Picture a row of $N$ sites, each holding some energy, with a hot bath at one end and a cooler one at the other. At random moments, on average $\gamma$ times per unit time, two neighbours pool their energy and divide it again at random. At rate $\lambda$, each bath wipes out the energy of the end site beside it and replaces it with a fresh amount typical of the bath's temperature. Heat flows down the row, and the temperature falls partly along the chain and partly in jumps where the baths touch it. The curves, calculated exactly for this idealised chain, show how large a share the two jumps take together.

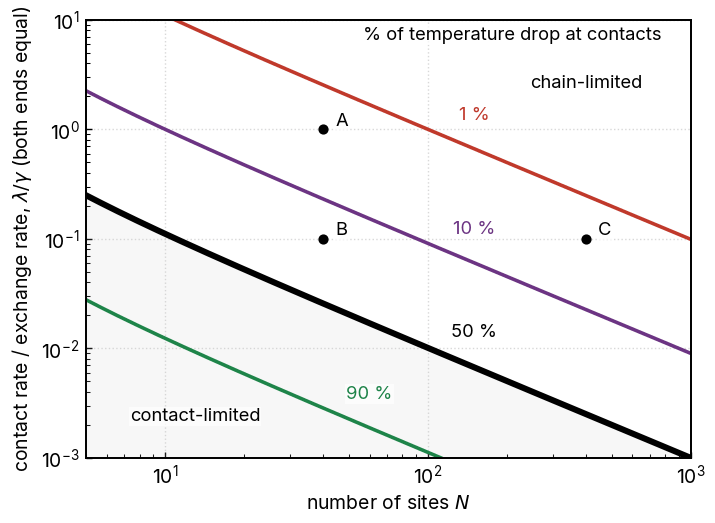

**One link.** After a random division each neighbour has, on average, half the pooled energy. So one exchange passes on half the difference between them. With mean energy as our measure of temperature, the current through a link is

$$J=\tfrac{\gamma}{2}\times(\text{drop across the link}).$$

**One contact.** A bath replaces the end site's energy completely, so the whole difference is passed on:

$$J=\lambda\times(\text{drop at the contact}).$$

**The whole row.** Once the flow is steady, no site gains or loses energy on average, so the same $J$ crosses every link and both contacts. The drops therefore add like voltages in a series circuit. The $N-1$ links take $2J(N-1)/\gamma$ and the two contacts take $2J/\lambda$. Divide one by the other:

$$\frac{\text{drop along chain}}{\text{drop at contacts}}=(N-1)\,\frac{\lambda}{\gamma}.$$

This one product shapes the whole figure. Along any curve it is constant, so ten times as many links must be paired with contacts ten times slower. On logarithmic axes that gives a straight descent, one decade down for each decade across. Near the left edge the curves are a little steeper, because it is $N-1$ that counts, and going from 5 sites to 10 more than doubles the number of links.

The product also sets the spacing. It is 1 on the black curve, 9 on the purple one (90 parts chain to 10 parts contact) and $1/9$ on the green one. Purple and green therefore lie equally far above and below black: exchanging the roles of chain and contacts mirrors one into the other.

**Now get the current, which isn't plotted.** On the black curve the two contacts together resist as much as all the links. That turns the curve into a ruler. Start at B and move horizontally left until you meet it. Read $N$ there and subtract 1. Call the result $M$: at this contact rate, the two contacts are worth $M$ extra links.

B has 39 real links, so its heat meets the resistance of $39+M$ links. For fixed bath temperatures and fixed $\gamma$, the current is inversely proportional to that total. The other two points follow:

| Point | Change from B | Total, in links |
|---|---|---|
| A | contacts ten times faster | $39+M/10$ |
| B | – | $39+M$ |
| C | ten times as many sites | $399+M$ |

Put in your value of $M$. A should carry between a fifth and a quarter more heat than B, while C carries only about an eighth as much as B.

Compare that with where A and C lie. Both sit between the purple and red curves, at nearly the same distance below the red one, so their contacts take almost the same small percentage of the temperature drop. Yet A carries about ten times the current of C. A reached that percentage by making the contacts resist less, C by making the chain resist more. The percentage fixes only the ratio of the two resistances; the current depends on their sum, and your ruler supplies that.